## Appendix: The linearised vapour-pressure exponent in evaporative source cooling

A solid precursor gives up latent heat as carrier gas removes its vapour. The source cools, its vapour pressure drops, and the pick-up that causes the cooling drops with it. The closed formula for this self-limited cooling replaces the Clausius–Clapeyron exponent by a linear function of the cooling. This appendix removes that replacement and keeps all other premises.

### Where the assumption enters

The source has a uniform temperature $T$ and is in steady state. Heat reaches it from a bath at $T_0$ through a thermal conductance $G$, and the carrier gas exchanges no net sensible heat with it. The cooling $\theta=T_0-T$ is counted positive. The carrier leaves saturated and dilute, at fixed carrier flow and total pressure, so the molar pick-up $F$ is proportional to the vapour pressure $p(T)$. With $F_0$ the pick-up at $T_0$ and $L$ the molar latent heat, the energy balance is

$$G\theta = L F_0\,\frac{p(T_0-\theta)}{p(T_0)} .$$

For an ideal vapour, constant $L$ and neglected volume of the solid, the Clausius–Clapeyron equation integrates to

$$\ln\frac{p(T_0-\theta)}{p(T_0)}=-\frac{L}{R}\left(\frac{1}{T_0-\theta}-\frac{1}{T_0}\right)=-\frac{b\,\theta}{1-\theta/T_0},\qquad b=\frac{L}{RT_0^2}.$$

The assumption enters here: the denominator $1-\theta/T_0$ is set to 1. The balance then becomes $b\theta\,e^{b\theta}=A$, with the load $A=bLF_0/G$. Its solution is

$$\theta_0=\frac{w}{b},\qquad w=W(A),$$

where $W$ is the principal branch of the Lambert function, defined by $W(A)\,e^{W(A)}=A$.

### The first correction

Let $x=b\theta$ and $\varepsilon=1/(bT_0)=RT_0/L$. Then $\theta/T_0=\varepsilon x$, and the balance with the full exponent is

$$x\,\exp\!\left(\frac{x}{1-\varepsilon x}\right)=A,\qquad 0<x<\frac1\varepsilon .$$

The left side rises continuously from zero without bound on this interval, so there is one root. The sign of the correction follows before any expansion. Since $x/(1-\varepsilon x)>x$, the root satisfies $x\,e^{x}<A=w\,e^{w}$, and hence $x<w$. The linearised formula overestimates the cooling. The physical reason is that $d\ln p/dT=L/(RT^2)$ grows as the source cools: the vapour pressure falls faster than the linear exponent allows, and the evaporation limits itself sooner.

For the size, take the logarithm and expand in $\varepsilon$ at fixed $A$:

$$\ln x+x+\varepsilon x^2+O(\varepsilon^2)=\ln A .$$

Insert $x=w+\varepsilon x_1+O(\varepsilon^2)$. The zeroth order gives $\ln w+w=\ln A$, which is the Lambert solution. The first order gives

$$x_1\left(\frac1w+1\right)+w^2=0,\qquad x_1=-\frac{w^3}{1+w}.$$

Division by $w$, with $\varepsilon w=\theta_0/T_0$, turns this into

$$\boxed{\;\frac{\theta-\theta_0}{\theta_0}\simeq-\frac{\theta_0}{T_0}\,\frac{w}{1+w}\;}$$

The factor $w/(1+w)$ is below 1, so the first relative correction is smaller in magnitude than $\theta_0/T_0$. At the fixed cooling $\theta_0$, the full exponent lowers the vapour pressure by the fraction $\varepsilon w^2=(\theta_0/T_0)\,w$ to first order. The denominator $1+w$ expresses the self-limitation, which reduces this fraction: a lower vapour pressure reduces the cooling, which in turn restores part of the vapour pressure.

The balance also gives $F=G\theta/L$. The pick-up therefore carries the same relative correction as the cooling, and the linearised formula overestimates the delivered precursor by the same fraction.

### Size for a chloride ampoule

Consider a model of a hafnium tetrachloride ampoule with its bath at 170 °C, or 443.15 K. The latent heat 100 kJ/mol, the conductance 0.02 W/K and the three uncooled pick-ups in the table are assumed parameters, so the results belong to the model. They give $b=$ 0.0612 K⁻¹ and $\varepsilon=$ 0.0368. The last column comes from a numerical root of the energy balance with the full exponent.

| $F_0$ (mol/s) | $w$ | $\theta_0$ (K) | First correction (%) | Full correction (%) |
|---|---|---|---|---|
| 10⁻⁶ | 0.241 | 3.93 | −0.172 | −0.173 |
| 4 × 10⁻⁶ | 0.644 | 10.5 | −0.929 | −0.931 |
| 16 × 10⁻⁶ | 1.32 | 21.5 | −2.75 | −2.72 |

In the middle row, the linearised formula gives a cooling of 10.51 K. The first correction changes it by −0.0976 K, to 10.41 K, and the full root is 10.41 K. The corresponding pick-up falls from 2.102 × 10⁻⁶ mol/s in the linearised formula to 2.082 × 10⁻⁶ mol/s with the full exponent.

Across the three rows, the first correction differs from the full correction by at most 1.3 % of the latter. In this model, the boxed term thus accounts for nearly all of the error made by linearising the exponent.

The plot below shows both corrections, relative to $\theta_0$, against the uncooled pick-up $F_0$, with the bath held at 170 °C, the latent heat at 100 kJ/mol and the conductance at 0.02 W/K. The two curves are nearly indistinguishable over the range of the table. They separate towards the highest pick-ups, where the first correction exceeds the full one in magnitude.

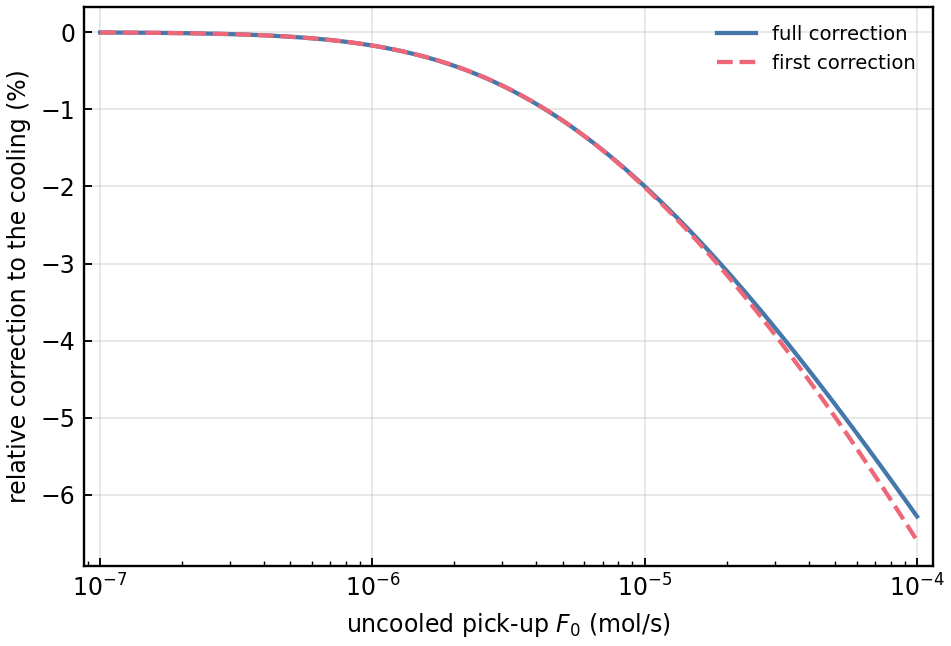

